\section*{Off-diagonal geometric phases: limits and scaling}

\subsection*{Definitions and results}

Let $H(s)$, $s_1\le s\le s_2$, be a smooth family of Hermitian operators on a fixed space of finite dimension $N$, with no degeneracy along the path. The normalised eigenvectors $|k(s)\rangle$ are numbered by increasing eigenvalue and are parallel transported, $\langle k|\partial_s k\rangle=0$. Define
\begin{equation}
U_{jk}=\langle j(s_1)|k(s_2)\rangle,\qquad
\sigma_{jk}=\frac{U_{jk}}{|U_{jk}|},\qquad
\gamma_{j_1\dots j_l}=\sigma_{j_1j_2}\sigma_{j_2j_3}\cdots\sigma_{j_lj_1}.
\end{equation}
A phase factor $\gamma$ is defined when none of its overlaps vanishes. The diagonal factors are $\gamma_j=\sigma_{jj}$, and the off-diagonal factors of pairs are $\gamma_{jk}=\sigma_{jk}\sigma_{kj}$.

\begin{enumerate}
\item Every defined $\gamma$ is gauge invariant, and $\det U=1$.
\item For $N=2$, $U_{12}U_{21}=-|U_{12}|^2$, so $\gamma_{12}=-1$ whenever $U_{12}\ne0$.
\item If the path permutes the eigenstates by $P$, the diagonal factors of the moved states are undefined. Each cycle of $P$ has a defined factor, and the product of these factors is $\operatorname{sgn}P$.
\item In the three-mode cavity model defined below, the deformation has a direction $\theta$. For a path from $0$ to $\theta$, $\gamma_{13}=-1$ throughout $0<\theta\le\pi$, while $\gamma_{23}$ jumps from $-1$ to $+1$ at $\theta=\pi/2$. At $\theta=\pi$ states 1 and 3 are exchanged and $\gamma_2=+1$. These values are independent of the cavity size and of the amplitude of the deformation.
\item A linear sweep through this half turn has one speed parameter $\Lambda$, large for slow sweeps, and two crossover scales $\Lambda_2<\Lambda_1$. The sweep leaves the modes in place for $\Lambda\ll\Lambda_2$, exchanges modes 2 and 3 for $\Lambda_2\ll\Lambda\ll\Lambda_1$, and exchanges modes 1 and 3 for $\Lambda\gg\Lambda_1$. The cyclic products of the propagator for these two pairs are real and negative at every finite speed.
\end{enumerate}

\subsection*{Proof of the general results}

Two parallel-transported sets of eigenvectors differ by constant phases $e^{i\chi_k}$. These multiply $U_{jk}$ by $e^{i(\chi_k-\chi_j)}$ and cancel in a cyclic product. As a function of the end point $s$, the matrix $U$ is unitary, starts at the identity and obeys
\begin{equation}
\partial_s\ln\det U=\operatorname{tr}\bigl(U^\dagger\partial_sU\bigr)=\sum_k\langle k|\partial_sk\rangle=0 .
\end{equation}
Hence $\det U=1$. For $N=2$, equating $U^\dagger$ with the inverse of a matrix of unit determinant gives $U_{21}=-U_{12}^*$, which is result 2.

If $|k(s_2)\rangle$ is proportional to the initial eigenvector $P(k)$, the nonzero entries of $U$ are the $U_{P(k),k}$, each of unit modulus. They group into one factor $\gamma$ per cycle, with indices ordered so that $j_i=P(j_{i+1})$. The determinant is $\operatorname{sgn}P$ times their product, which proves result 3. For three states with 1 and 3 exchanged,
\begin{equation}\label{eq:rule}
\gamma_{13}\,\gamma_2=-1 .
\end{equation}

\subsection*{The cavity model and its dimensionless parameters}

Take a flat, empty cavity with perfectly conducting walls, and modes whose electric field is normal to the plates and uniform between them. The field obeys $-\nabla^2\psi=(\omega/c)^2\psi$, with $\psi=0$ on the side walls. For a rectangle of sides $a$ and $b=a/\sqrt3$,
\begin{equation}
\psi_{mn}=\frac{2}{\sqrt{ab}}\sin\frac{m\pi x}{a}\sin\frac{n\pi y}{b},\qquad
\omega^2=\Bigl(\frac{\pi c}{a}\Bigr)^2(m^2+3n^2).
\end{equation}
The modes $(m,n)=(7,1),(5,3),(2,4)$, called 1, 2 and 3, share the frequency $\omega_0=\sqrt{ 52 }\,\pi c/a$.

Deform the rectangle by the area-preserving map $(x,y)\mapsto\bigl((1+u)x+vy,\;y/(1+u)\bigr)$, with stretch $u$ and shear $v$. Overlaps are taken after mapping the fields back to the rectangle. To first order, $-\nabla^2$ gains the term $2u(\partial_x^2-\partial_y^2)+2v\,\partial_x\partial_y$. The model keeps this order and these three modes. Then $\omega^2=\omega_0^2(1+\lambda)$, where $\lambda$ is an eigenvalue of
\begin{equation}\label{eq:K}
K(u,v)=uD+vW,\qquad
D=\operatorname{diag}(d_1,d_2,d_3),\qquad
W=\begin{pmatrix}0&0&p\\0&0&q\\p&q&0\end{pmatrix}.
\end{equation}
The stretch gives $d_k=(3n^2-m^2)/26$, so $(d_1,d_2,d_3)=(-23,1,22)/13$; write $\Delta_{jk}=d_j-d_k$. Between normalised sine functions, $\partial_x$ has the element $\frac{4}{a}\,\frac{m\,m'}{m^2-m'^2}$ for odd $m+m'$ and zero otherwise. The shear therefore couples two modes when both $m+m'$ and $n+n'$ are odd, with the element
\begin{equation}
\frac{8\sqrt3}{ 13\,\pi^2}\,\frac{mm'nn'}{(m^2-m'^2)(n^2-n'^2)} .
\end{equation}
Both nonzero couplings are negative, and reversing the sign of mode 3 makes them positive: $p=0.00896$ and $q=0.0882$.

The quantities $a$ and $c$ form one frequency, $\omega_0$, which drops out of the eigenvectors. With $u=\rho\cos\theta$ and $v=\rho\sin\theta$, the amplitude $\rho$ multiplies $K$ and drops out as well. Real, normalised, smooth eigenvectors are parallel transported, so for a path that starts at $\theta=0$ and avoids $\rho=0$, the matrix $U(\theta)$ depends on the accumulated angle alone. Its columns are the eigenvectors at $\theta$.

\subsection*{Signs along the half turn}

Let $v>0$, and let $\xi$ be an eigenvector of $K$. If $\xi_1$ or $\xi_2$ vanished, the eigenvalue equations would force $\xi=0$. A degenerate eigenspace would contain a vector with $\xi_1=0$, so the spectrum is nondegenerate. With $Z=\operatorname{diag}(1,1,-1)$,
\begin{equation}\label{eq:sym}
K(-u,v)=-Z\,K(u,v)\,Z .
\end{equation}
The off-diagonal entries of $K$ are nonnegative and connect all three modes, so the Perron--Frobenius theorem gives the top eigenvector the signs $(+,+,+)$. By \eqref{eq:sym} the bottom one has the signs $(+,+,-)$. Orthogonality to both requires $\xi_1\xi_2<0$ for the middle one, and continuity from $U(0)=1$ selects $\xi_2>0$. Eliminating $\lambda$ from the first two eigenvalue equations gives
\begin{equation}\label{eq:mid}
\Delta_{21}\cot\theta=\xi_3\Bigl(\frac{p}{\xi_1}-\frac{q}{\xi_2}\Bigr),
\end{equation}
so the middle eigenvector has $\xi_3$ opposite in sign to $\cos\theta$. For $0<\theta<\pi$ it follows that
\begin{equation}
\gamma_1=\gamma_2=\gamma_3=+1,\qquad \gamma_{12}=\gamma_{13}=-1,\qquad \gamma_{23}=-\operatorname{sgn}\cos\theta ,
\end{equation}
with $\gamma_{23}$ undefined at $\theta=\pi/2$. Let $J$ be the matrix that reverses the order of the columns. The same signs and \eqref{eq:sym} give
\begin{equation}\label{eq:mirror}
U(\pi-\theta)=Z\,U(\theta)\,J,\qquad
U(\pi)=\begin{pmatrix}0&0&1\\0&1&0\\-1&0&0\end{pmatrix}.
\end{equation}
Thus $\gamma_{13}=-1$ and $\gamma_2=+1$ at the half turn, in agreement with \eqref{eq:rule}, and result 4 is proved.

Since $K$ changes sign under $\theta\to\theta+\pi$, a full turn gives $U(2\pi)=U(\pi)^2=\operatorname{diag}(-1,1,-1)$. The closed-loop Berry factor of states 1 and 3 therefore equals the half-turn value of $\gamma_{13}$.

A half circle of radius $\rho_0$ about the displaced centre $(u,v)=(\delta,0)$, with both ends on the $u$ axis, accumulates the angle $\pi$ for $|\delta|<\rho_0$ and zero for $|\delta|>\rho_0$. An error $\delta$ in the stretch thus leaves $U(\pi)$ unchanged up to the sharp crossover $|\delta|=\rho_0$, beyond which $U=1$ and $\gamma_{13}$ is undefined.

\subsection*{Regimes of the angle}

\paragraph{Short paths.} With $\eta=\tan\theta$, perturbation theory for $D+\eta W$ gives
\begin{equation}\label{eq:short}
\begin{aligned}
U_{13}&\simeq-U_{31}\simeq\frac{p\eta}{\Delta_{31}}, &
U_{23}&\simeq-U_{32}\simeq\frac{q\eta}{\Delta_{32}},\\
U_{12}&\simeq-\frac{pq\,\eta^2}{\Delta_{21}\Delta_{32}}, &
U_{21}&\simeq\frac{pq\,\eta^2}{\Delta_{21}\Delta_{31}} .
\end{aligned}
\end{equation}
Reversing $\eta$ amounts to conjugation by $Z$, so each entry is even or odd in $\eta$ and the relative corrections are of order $\eta^2$. As $\theta\to0$ the off-diagonal factors stay at $-1$, while the products $U_{jk}U_{kj}$ vanish as $\theta^2$ for the directly coupled pairs and as $\theta^4$ for the pair 1, 2.

\paragraph{Near the half turn.} Put $\theta=\pi-\epsilon$ and $\eta=\tan\epsilon$. Normalising the columns in \eqref{eq:short} and applying \eqref{eq:mirror} gives
\begin{equation}\label{eq:near}
U_{11}\simeq U_{33}\simeq\frac{p\eta}{\Delta_{31}},\qquad
U_{13}U_{31}=-1+\Bigl(\frac{p^2}{\Delta_{31}^2}+\frac{q^2}{2\Delta_{32}^2}\Bigr)\eta^2+O(\eta^4).
\end{equation}
The overlaps that define $\gamma_1$ and $\gamma_3$ vanish linearly in $\epsilon$, while the product that defines $\gamma_{13}$ approaches $-1$ quadratically.

\paragraph{Near the quarter turn.} Put $r=\cot\theta$ and $w=\sqrt{p^2+q^2}$. At $r=0$ the eigenvalues are $0$ and $\pm vw$, with eigenvectors $(-q,p,0)/w$ and $(p,q,\pm w)/(\sqrt2\,w)$. Inserting these in \eqref{eq:mid} gives, to leading order in $r$,
\begin{equation}
U_{23}U_{32}\simeq-\frac{\Delta_{21}\,p\,q^2}{\sqrt2\,w^4}\,r,\qquad
U_{13}U_{31}\simeq-U_{11}U_{33}\simeq-\frac{p}{2w}.
\end{equation}
The jump of $\gamma_{23}$ is therefore a simple zero of its product. At the same angle the diagonal and off-diagonal products of states 1 and 3 have equal moduli.

\paragraph{Crossovers for small $p/q$.} At $p=0$, modes 2 and 3 form a two-level system with mixing angle $\phi$ given by $\tan2\phi=2q/(r\Delta_{32})$, so they mix for $|r|$ below $r_{\rm m}=2q/\Delta_{32}$. Their eigenvalues $\ell$ of $K/v$ obey $(\ell-rd_2)(\ell-rd_3)=q^2$, and the uncoupled level $\ell=rd_1$ crosses one of them at $r=\pm r_{\rm c}$. The crossing partner has $\xi_3^2=\Delta_{21}/(\Delta_{21}+\Delta_{31})$ there. First-order degenerate perturbation theory in $p$ opens the gap $G=2p|\xi_3|$, and the Hellmann--Feynman theorem gives the difference $M$ of the slopes in $r$:
\begin{equation}\label{eq:cross}
r_{\rm c}=\frac{q}{\sqrt{\Delta_{21}\Delta_{31}}},\qquad
G=2p\sqrt{\frac{\Delta_{21}}{\Delta_{21}+\Delta_{31}}},\qquad
M=\frac{2\Delta_{21}\Delta_{31}}{\Delta_{21}+\Delta_{31}} .
\end{equation}
Each avoided crossing has the half-width $G/M$ in $r$, proportional to $p$. The limit $p\to0$ is singular: every $p>0$ gives the exchange of modes 1 and 3, whereas $p=0$ leaves mode 1 in place and exchanges modes 2 and 3, with $\gamma_{23}=-1$ by result 2.

\subsection*{Regimes of the speed}

Write the mode amplitudes as $A(t)e^{-i\omega_0t}$. Dropping $\ddot A$ and terms in the wall velocity defines the dynamical model $i\dot A=\tfrac12\omega_0KA$. Hold $v>0$ fixed and sweep $u=-\kappa t$ from $u_0$ to $-u_0$. With $\tau=\kappa t/v=-\cot\theta$,
\begin{equation}\label{eq:sweep}
i\,\frac{dA}{d\tau}=\Lambda\,(W-\tau D)\,A,\qquad \Lambda=\frac{\omega_0v^2}{2\kappa}.
\end{equation}
Let $S$ be the propagator of the sweep in the basis of the three modes. The cyclic products $C_{jk}=S_{jk}S_{kj}$ are invariant under changes of the phases of the modes.

By \eqref{eq:sym}, $ZA(-\tau)$ solves \eqref{eq:sweep} whenever $A(\tau)$ does. Hence $S=VZV^\dagger Z$, where $V$ propagates from the midpoint to the end. If $\zeta$ is the third column of $V$, a unit vector, then $S=(1-2\zeta\zeta^\dagger)Z$. The diagonal entries of $S$ are therefore real, and
\begin{equation}\label{eq:C}
\begin{gathered}
S_{11}+S_{22}-S_{33}=1,\\
C_{13}=-|S_{13}|^2=-(1-S_{11})(1+S_{33}),\\
C_{23}=-|S_{23}|^2=-(1-S_{22})(1+S_{33}).
\end{gathered}
\end{equation}
The half turn is the limit $u_0/v\to\infty$ of the model at fixed $\Lambda$. For an infinite sweep with constant couplings $g$ and linear diagonal energies, the Brundobler--Elser formula gives the survival amplitude of a level of extreme slope the modulus $\exp(-\pi\sum g^2/|\mu|)$. The sum runs over the levels coupled to it, and $\mu$ denotes the slope differences. Modes 1 and 3 have the extreme slopes, and continuity from $\Lambda\to0$ fixes the signs, so $S_{11}=X$ and $S_{33}=XY$ with
\begin{equation}
X=e^{-\alpha},\quad Y=e^{-\beta},\quad
\alpha=\frac{\Lambda}{\Lambda_1},\quad\beta=\frac{\Lambda}{\Lambda_2},\quad
\Lambda_1=\frac{\Delta_{31}}{\pi p^2},\quad\Lambda_2=\frac{\Delta_{32}}{\pi q^2}.
\end{equation}
Equation \eqref{eq:C} then yields
\begin{equation}\label{eq:full}
S_{22}=1-X+XY,\qquad C_{13}=-(1-X)(1+XY),\qquad C_{23}=-X(1-Y)(1+XY).
\end{equation}
By \eqref{eq:cross}, $\alpha=2\pi\Lambda(G/2)^2/M$, which is the sum of the Landau--Zener amplitude exponents of the two narrow crossings.

\paragraph{Fast sweep, $\Lambda\ll\Lambda_2$.} Expanding the exponentials gives
\begin{equation}
C_{13}\simeq-2\alpha\bigl(1-\alpha-\tfrac12\beta\bigr),\qquad
C_{23}\simeq-2\beta\bigl(1-\tfrac32\alpha-\beta\bigr).
\end{equation}
Both products vanish as $1/\kappa$, and the modes stay in place.

\paragraph{Intermediate sweep, $\Lambda_2\ll\Lambda\ll\Lambda_1$.} Here $\alpha$ and $Y$ are small, and
\begin{equation}
C_{23}=-1+\alpha+O(\alpha^2,\alpha Y,Y^2),\qquad C_{13}=-\alpha+O(\alpha^2,\alpha Y).
\end{equation}
The sweep reproduces the two-level exchange found at $p=0$.

\paragraph{Slow sweep, $\Lambda\gg\Lambda_1$.} Here $X$ is small, and
\begin{equation}
C_{13}=-1+X+O(XY),\qquad C_{23}=-X+O(XY).
\end{equation}
Equation \eqref{eq:sym} implies $\lambda_1(-u)=-\lambda_3(u)$, so the dynamical phases of states 1 and 3 cancel in $C_{13}$. Its limit is thus the geometric factor $\gamma_{13}$, which completes result 5.

\paragraph{Crossovers.} For $\Lambda_1\gg\Lambda_2$, setting $X=1$ gives $|C_{23}|=1-Y^2$, which reaches $1/2$ at $\Lambda_-$. The moduli of $C_{13}$ and $C_{23}$ are equal when $X(2-Y)=1$, and dropping $Y$ gives the second crossover $\Lambda_+$:
\begin{equation}
\Lambda_-\simeq\tfrac12\Lambda_2\ln2,\qquad \Lambda_+\simeq\Lambda_1\ln2 .
\end{equation}
The time in which the stretch changes by $v$ is $t_v=v/\kappa=2\Lambda/(\omega_0v)$. The crossover times therefore scale as $a/v$, and the crossover rates $\kappa$ as $v^2/a$.

\subsection*{Numbers for the model cavity}

The mode numbers fix $p/q=0.102$. The mixing crossover $r_{\rm m}$ lies at $\theta=83.8^\circ$. The first avoided crossing lies at $\theta=88.0^\circ$ and has a half-width of $0.25^\circ$. At the quarter turn $U_{13}U_{31}=-0.0506$. At $\epsilon=10^\circ$ short of the half turn, \eqref{eq:near} gives $U_{11}=4.56 \times 10^{-4}$, while $U_{13}U_{31}$ differs from $-1$ by $4.65 \times 10^{-5}$.

Assume a side $a=0.5$ m and a shear $v=0.002$. Then $f_0=\omega_0/2\pi=2.16$ GHz. Neighbouring modes are $f_0vw/2=192$ kHz apart at the quarter turn, and the gap at the avoided crossings is $f_0vG/2=22.8$ kHz.

The speed scales are $\Lambda_2=66.2$ and $\Lambda_1=1.37 \times 10^{4}$, in the ratio $\Lambda_1/\Lambda_2=207$. The crossovers $\Lambda_-=22.9$ and $\Lambda_+=9510$ correspond to $t_v=0.00169$ ms and $t_v=0.700$ ms. Equation \eqref{eq:full} gives the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Lambda$ & $t_v$ (ms) & $C_{13}$ & $C_{23}$ & $S_{22}$\\
\hline
$5$ & $3.68 \times 10^{-4}$ & $-7.02 \times 10^{-4}$ & $-0.140$ & $0.927$\\
$50$ & $0.00368$ & $-0.00534$ & $-0.776$ & $0.472$\\
$1000$ & $0.0736$ & $-0.0703$ & $-0.930$ & $0.0703$\\
$10000$ & $0.736$ & $-0.517$ & $-0.483$ & $0.517$\\
$40000$ & $2.94$ & $-0.946$ & $-0.0542$ & $0.946$\\
\hline
\end{tabular}
\end{center}

Both products have the phase factor $-1$ in every row, and the larger modulus passes from $C_{23}$ to $C_{13}$ between the third and the fourth row.

Which pair of modes does the sweep exchange at a given speed? The plot shows $|C_{23}|$, $|C_{13}|$ and $S_{22}$ from \eqref{eq:full} against $\Lambda$, for the cavity's scales $\Lambda_2=66.2$ and $\Lambda_1=1.37 \times 10^{4}$: $|C_{23}|$ rises through $1/2$ near $\Lambda_-$ to a broad maximum close to 1, and near $\Lambda_+$ it gives way to $|C_{13}|$, which tends to 1 as $C_{13}$ approaches the geometric factor $\gamma_{13}=-1$. The amplitude $S_{22}$ is close to 1 for both fast and slow sweeps, so mode 2 is displaced only in the intermediate window.

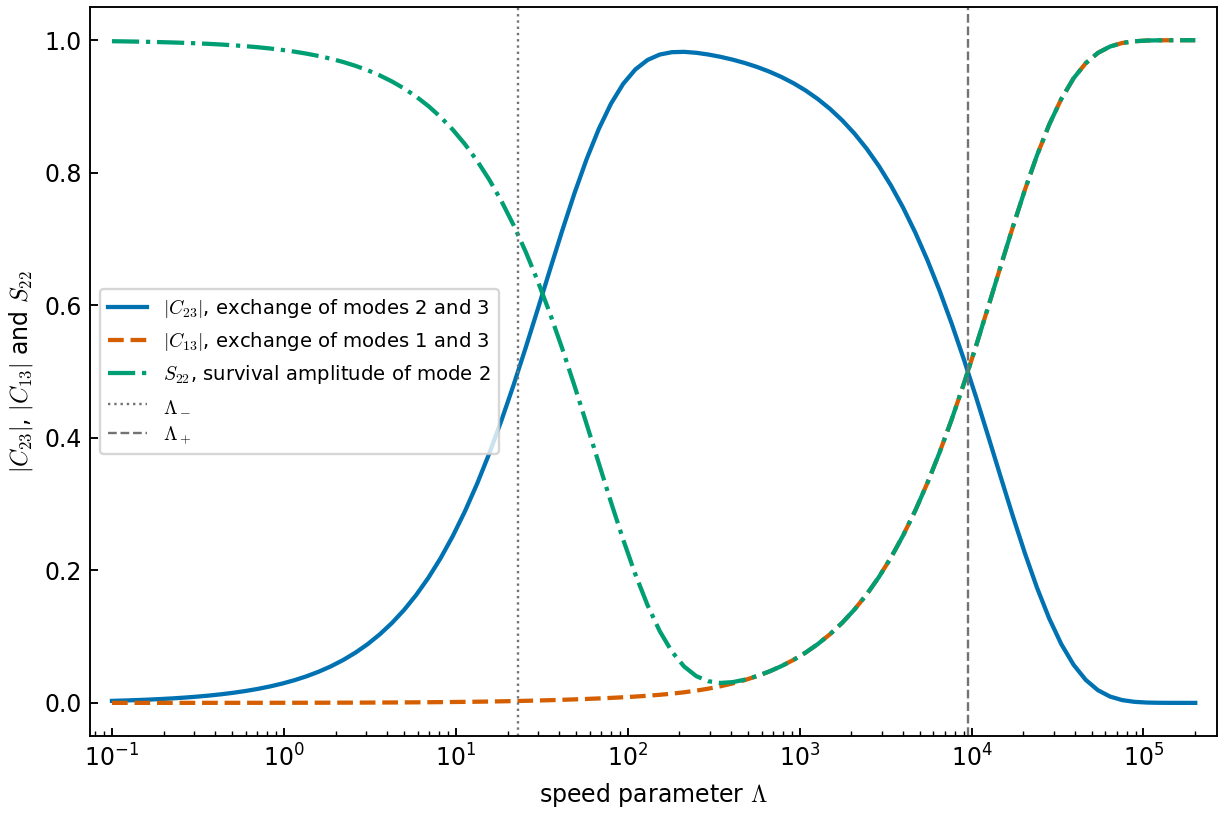

